\section*{Collective diffusion from DDFT with hydrodynamic interactions}

\subsection*{1. Premises and conventions}

$N$ equal spheres of radius $a$ perform overdamped Brownian motion in an incompressible solvent of viscosity $\eta$, with stick boundaries and no external field. Notation: $\beta=1/k_BT$, $D_0=k_BT/(6\pi\eta a)$, mean number density $\rho_0$, volume fraction $\phi=\tfrac{4}{3}\pi a^3\rho_0$. A mode is written $f(\mathbf r)=f_q e^{i\mathbf q\cdot\mathbf r}$, with $\hat{\mathbf q}=\mathbf q/q$.

\begin{enumerate}
\item The configurational probability $P$ obeys the Smoluchowski equation
\begin{equation}
\partial_t P=\sum_{i,j}\nabla_i\cdot\mathsf D_{ij}\cdot\left[\nabla_jP+\beta P\,\nabla_jU\right].
\end{equation}
\item The diffusion tensors are symmetric and pairwise additive:
\begin{equation}
\mathsf D_{ij}=D_0\Big[\delta_{ij}\Big(\mathsf 1+\sum_{l\ne i}\boldsymbol\omega_{11}(\mathbf r_{il})\Big)+(1-\delta_{ij})\,\boldsymbol\omega_{12}(\mathbf r_{ij})\Big].
\end{equation}
\item Adiabatic closure: on the right of the Smoluchowski equation, $P$ is replaced by the equilibrium distribution in an auxiliary one-body potential $V(\mathbf r,t)$, chosen so that the density equals the instantaneous $\rho(\mathbf r,t)$.
\item Small ions enter through the effective interaction $U$ alone. The charged latex is modelled by an effective hard core of diameter $d\ge 2a$, independent of $\phi$. Define $\lambda=d/(2a)\ge1$.
\item Results are kept to first order in $\phi$ at fixed $\lambda$.
\end{enumerate}

\subsection*{2. The DDFT equation}

The adiabatic distribution is $P\propto\exp\{-\beta[U+\sum_iV(\mathbf r_i)]\}$. Hence
\begin{equation}
\nabla_jP+\beta P\nabla_jU=-\beta P\,\nabla_jV(\mathbf r_j).
\end{equation}
Let $F[\rho]$ be the intrinsic Helmholtz functional and $\psi=\delta F/\delta\rho$. Equilibrium in $V$ means $\psi(\mathbf r)+V(\mathbf r)=\text{const}$, so the bracket equals $+\beta P\,\nabla_j\psi(\mathbf r_j)$.

Multiply the Smoluchowski equation by $\sum_k\delta(\mathbf r-\mathbf r_k)$, integrate over all positions, and integrate by parts:
\begin{equation}
\partial_t\rho(\mathbf r)=\beta\,\nabla\cdot\Big\langle\sum_{i,j}\delta(\mathbf r-\mathbf r_i)\,\mathsf D_{ij}\cdot\nabla_j\psi(\mathbf r_j)\Big\rangle .
\end{equation}
The average is over the adiabatic ensemble. Each term contains at most two particles, so the pair density $\rho^{(2)}$ suffices:
\begin{align}
\partial_t\rho(\mathbf r)=\beta D_0\nabla\cdot\Big\{&\rho(\mathbf r)\nabla\psi(\mathbf r)
+\int d\mathbf r'\,\rho^{(2)}(\mathbf r,\mathbf r')\big[\boldsymbol\omega_{11}(\mathbf r-\mathbf r')\cdot\nabla\psi(\mathbf r)\nonumber\\
&+\boldsymbol\omega_{12}(\mathbf r-\mathbf r')\cdot\nabla'\psi(\mathbf r')\big]\Big\}.
\end{align}
This is the Rex--L\"owen form of DDFT.

\subsection*{3. Linear modes}

Put $\rho=\rho_0+\rho_q(t)e^{i\mathbf q\cdot\mathbf r}$ with $q\neq0$. In the uniform state $\nabla\psi=0$, so $\nabla\psi$ is of first order and its prefactors are taken at zeroth order: $\rho\to\rho_0$, $\rho^{(2)}\to\rho_0^2g(r)$.

For the nonlocal term,
\begin{equation}
\nabla'\psi(\mathbf r')=i\mathbf q\,\psi_q\,e^{i\mathbf q\cdot\mathbf r}\,e^{-i\mathbf q\cdot(\mathbf r-\mathbf r')} .
\end{equation}
Therefore
\begin{equation}
\dot\rho_q=-\beta D_0\rho_0q^2H(q)\,\psi_q,
\end{equation}
\begin{equation}
H(q)=1+\rho_0\int d\mathbf r\,g(r)\,\hat{\mathbf q}\cdot\left[\boldsymbol\omega_{11}(\mathbf r)+\boldsymbol\omega_{12}(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}\right]\cdot\hat{\mathbf q}.
\end{equation}

The second functional derivative of $\beta F$ is $\delta(\mathbf r-\mathbf r')/\rho_0-c(|\mathbf r-\mathbf r'|)$, with $c$ the direct correlation function. The Ornstein--Zernike relation $S(q)=1/(1-\rho_0c_q)$ gives
\begin{equation}
\beta\psi_q=\Big(\frac1{\rho_0}-c_q\Big)\rho_q=\frac{\rho_q}{\rho_0S(q)} .
\end{equation}
The mode decays exponentially:
\begin{equation}
\dot\rho_q=-q^2D(q)\rho_q,\qquad D(q)=D_0\frac{H(q)}{S(q)} .
\end{equation}

\textbf{This is the short-time coefficient.} Let $n_q=\sum_je^{i\mathbf q\cdot\mathbf r_j}$ and $F(q,t)=\langle n_q^*(0)n_q(t)\rangle/N$, so $F(q,0)=S(q)$. The adjoint Smoluchowski operator satisfies $\langle A\,L^\dagger B\rangle=-\sum_{ij}\langle\nabla_iA\cdot\mathsf D_{ij}\cdot\nabla_jB\rangle$ in equilibrium. With $A=n_q^*$ and $B=n_q$,
\begin{equation}
-\dot F(q,0)=\frac1N\sum_{i,j}\left\langle\mathbf q\cdot\mathsf D_{ij}\cdot\mathbf q\;e^{-i\mathbf q\cdot(\mathbf r_i-\mathbf r_j)}\right\rangle=q^2D_0H(q).
\end{equation}
Dividing by $S(q)$ gives the initial decay rate $q^2D(q)$. The adiabatic closure extends this rate to all times.

\subsection*{4. Pair mobilities}

\textbf{Cross term.} A point force $\mathbf f$ produces the flow $\mathsf O\cdot\mathbf f$ with
\begin{equation}
\mathsf O(\mathbf r)=\frac{1}{8\pi\eta r}(\mathsf 1+\hat{\mathbf r}\hat{\mathbf r}).
\end{equation}
A translating sphere produces $(1+\tfrac{a^2}{6}\nabla^2)\mathsf O\cdot\mathbf f$. By Fax\'en's law a second, force-free sphere moves with $(1+\tfrac{a^2}{6}\nabla^2)$ applied to that flow. For $r>0$,
\begin{equation}
\nabla^2\frac{\mathsf 1+\hat{\mathbf r}\hat{\mathbf r}}{r}=\frac{2}{r^3}(\mathsf 1-3\hat{\mathbf r}\hat{\mathbf r}),\qquad \nabla^2\nabla^2\mathsf O=0 .
\end{equation}
Multiplying by $6\pi\eta a$ gives the Rotne--Prager tensor for $r\ge2a$:
\begin{equation}
\boldsymbol\omega_{12}=\frac{3a}{4r}(\mathsf 1+\hat{\mathbf r}\hat{\mathbf r})+\frac{a^3}{2r^3}(\mathsf 1-3\hat{\mathbf r}\hat{\mathbf r}).
\end{equation}

\textbf{Self term.} Take the first reflection. The point-force flow has the strain rate
\begin{equation}
\mathsf E=\frac{\hat{\mathbf r}\cdot\mathbf f}{8\pi\eta r^2}(\mathsf 1-3\hat{\mathbf r}\hat{\mathbf r})
\end{equation}
at sphere 2, where $\mathbf r$ points from sphere 1 to sphere 2. A force- and torque-free sphere responds with the stresslet $\mathsf S=\tfrac{20}{3}\pi\eta a^3\mathsf E$. At displacement $\mathbf x$ from its centre the stresslet flow is $-3\mathbf x(\mathbf x\cdot\mathsf S\cdot\mathbf x)/(8\pi\eta x^5)$. At sphere 1, $\mathbf x=-\mathbf r$, and the flow is
\begin{equation}
\frac{3\hat{\mathbf r}}{8\pi\eta r^2}\,(\hat{\mathbf r}\cdot\mathsf S\cdot\hat{\mathbf r})
=-\frac{5a^3}{8\pi\eta r^4}\,\hat{\mathbf r}\,(\hat{\mathbf r}\cdot\mathbf f).
\end{equation}
Multiplying by $6\pi\eta a$:
\begin{equation}
\boldsymbol\omega_{11}=-\frac{15}{4}\frac{a^4}{r^4}\,\hat{\mathbf r}\hat{\mathbf r}.
\end{equation}
The model keeps these two tensors.

\subsection*{5. Structure at first order}

At lowest order in density $g=e^{-\beta v}$, with $v$ the pair potential. For the effective hard core, $g=0$ for $r<d$ and $g=1$ for $r>d$. Corrections to $g$ of order $\phi$ change $H$ and $S$ at order $\phi^2$.

Let $x=qd$ and
\begin{equation}
J(x)=\frac{j_1(x)}{x}=\frac{\sin x-x\cos x}{x^3},\qquad J(0)=\frac13,
\end{equation}
where $j_n$ are spherical Bessel functions. Then
\begin{equation}
S(q)=1-\rho_0\int_{r<d}d\mathbf r\,e^{-i\mathbf q\cdot\mathbf r}=1-4\pi\rho_0d^3J(x)=1-24\lambda^3\phi J(x).
\end{equation}

\subsection*{6. Hydrodynamic function}

\textbf{Oseen part.} At $q=0$ the $1/r$ tail, whose longitudinal part has a positive angular average, makes the integral diverge. The integral is therefore evaluated at $q\ne0$, and $q\to0$ is taken last. The point-force flow is incompressible everywhere, so its transform satisfies $\mathbf q\cdot\mathsf O_q=0$ for $q\ne0$. The longitudinal integral over all space vanishes, and the excluded region $r<d$ remains with a minus sign. With $\mu=\hat{\mathbf q}\cdot\hat{\mathbf r}$ and $r=ud$,
\begin{equation}
-\rho_0\,2\pi\,\frac{3a\,d^2}{4}\int_0^1\!du\int_{-1}^1\!d\mu\;u(1+\mu^2)\cos(xu\mu)=-18\lambda^2\phi\,J(x).
\end{equation}
The double integral equals $4J(x)$.

\textbf{Dipolar part.} The angular integral is $\int_{-1}^1(1-3\mu^2)\cos(v\mu)\,d\mu=4j_2(v)$. Since $J'(v)=-j_2(v)/v$ and $J(\infty)=0$,
\begin{equation}
\rho_0\,2\pi\,\frac{a^3}{2}\int_x^\infty\frac{4j_2(v)}{v}\,dv=4\pi a^3\rho_0J(x)=3\phi J(x).
\end{equation}

\textbf{Self part.} It carries no phase factor:
\begin{equation}
-\frac{15}{4}\rho_0a^4\int_d^\infty\frac{dr}{r^2}\;2\pi\int_{-1}^1\mu^2d\mu=-\frac{15}{4}\frac ad\,\phi=-\frac{15}{8\lambda}\phi .
\end{equation}

The sum is
\begin{equation}
H(q)=1-\phi\left[(18\lambda^2-3)J(x)+\frac{15}{8\lambda}\right].
\end{equation}

\subsection*{7. Result}

Expanding $H/S$ to first order in $\phi$:
\begin{equation}
\frac{D(q)}{D_0}=1+\phi\left[(24\lambda^3-18\lambda^2+3)J(qd)-\frac{15}{8\lambda}\right].
\end{equation}
The collective diffusion coefficient is $D_c=\lim_{q\to0}D(q)$:
\begin{equation}
\boxed{\;D_c=D_0\left[1+\phi\left(8\lambda^3-6\lambda^2+1-\frac{15}{8\lambda}\right)\right]\;}
\end{equation}
The term $8\lambda^3$ comes from $1/S(0)$ and the others from $H(0)$.

\textbf{Sign.} The bracket multiplying $\phi$ equals $9/8$ at $\lambda=1$. Its derivative $24\lambda^2-12\lambda+15/(8\lambda^2)$ is positive for $\lambda\ge1$. Hence $D_c>D_0$ at this order for every $\lambda\ge1$.

\textbf{Uncharged hard spheres, $\lambda=1$.} Here $1/S(0)=1+8\phi$.
\begin{itemize}
\item Rotne--Prager level ($\boldsymbol\omega_{11}=0$): $H(0)=1-5\phi$ and $D_c=D_0(1+3\phi)$.
\item Complete two-sphere stick mobilities: Batchelor's quadrature, taken here as a given coefficient, yields $H(0)=1-K\phi$ with $K=$ 6.55. Then $D_c=D_0[1+(8-K)\phi]$, with $8-K=$ 1.45.
\end{itemize}

\subsection*{8. Illustration: deionised charged latex}

Model suspension at $T=$ 298 K: sphere radius $a=$ 50 nm, volume fraction $\phi=$ 0.0005, assumed solvent viscosity 0.001 Pa\,s, and assumed effective core diameter $d=$ 300 nm. The results belong to this model.

\begin{enumerate}
\item Size ratio: $\lambda=$ 3. Free diffusion: $D_0=$ 4.37 × 10⁻¹² m$^2$/s.
\item Thermodynamic factor at first order: $1/S(0)=1+8\lambda^3\phi=$ 1.108.
\item Hydrodynamic factor: $H(0)=$ 0.9732.
\item First-order result: $D_c/D_0=$ 1.081, so $D_c=$ 4.72 × 10⁻¹² m$^2$/s.
\item A density mode of wavelength 0.02 mm has $qd=$ 0.0942. Its decay time is $1/[q^2D(q)]=$ 2.15 s, with $D(q)$ from the finite-$q$ formula.
\end{enumerate}

The effective repulsion raises the diffusion coefficient through $1/S(0)$; the hydrodynamic factor removes part of that increase, and $D_c$ stays above $D_0$.

The enhancement of $D(q)$ is greatest at long wavelengths and shrinks as $q$ grows, until $D(q)$ first falls below $D_0$ at $qd\approx$ 4.5. The curves show $D(q)/D_0$ with its two factors, $1/S(q)$ and $H(q)$, all to first order in $\phi$, against $qd$ for the model suspension with $\phi=$ 0.0005 and $\lambda=$ 3 held fixed.

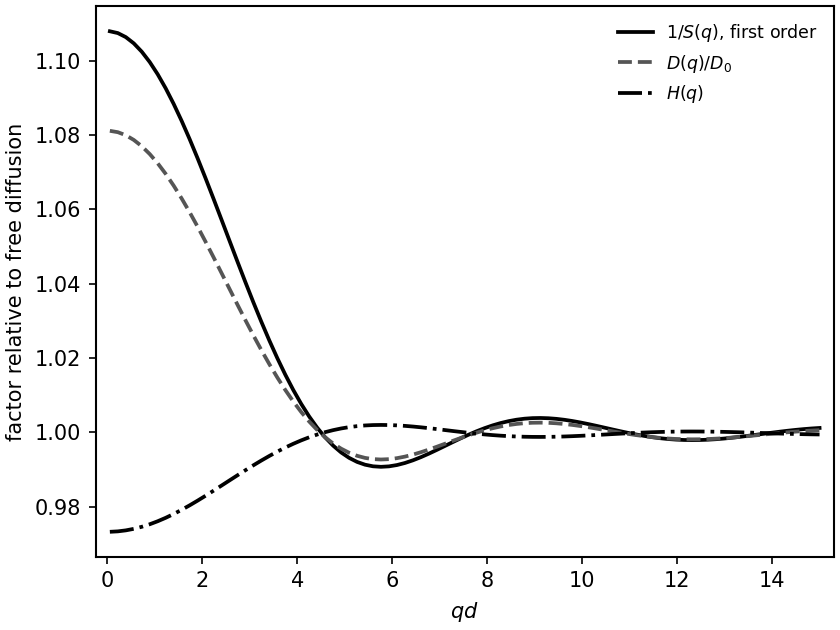

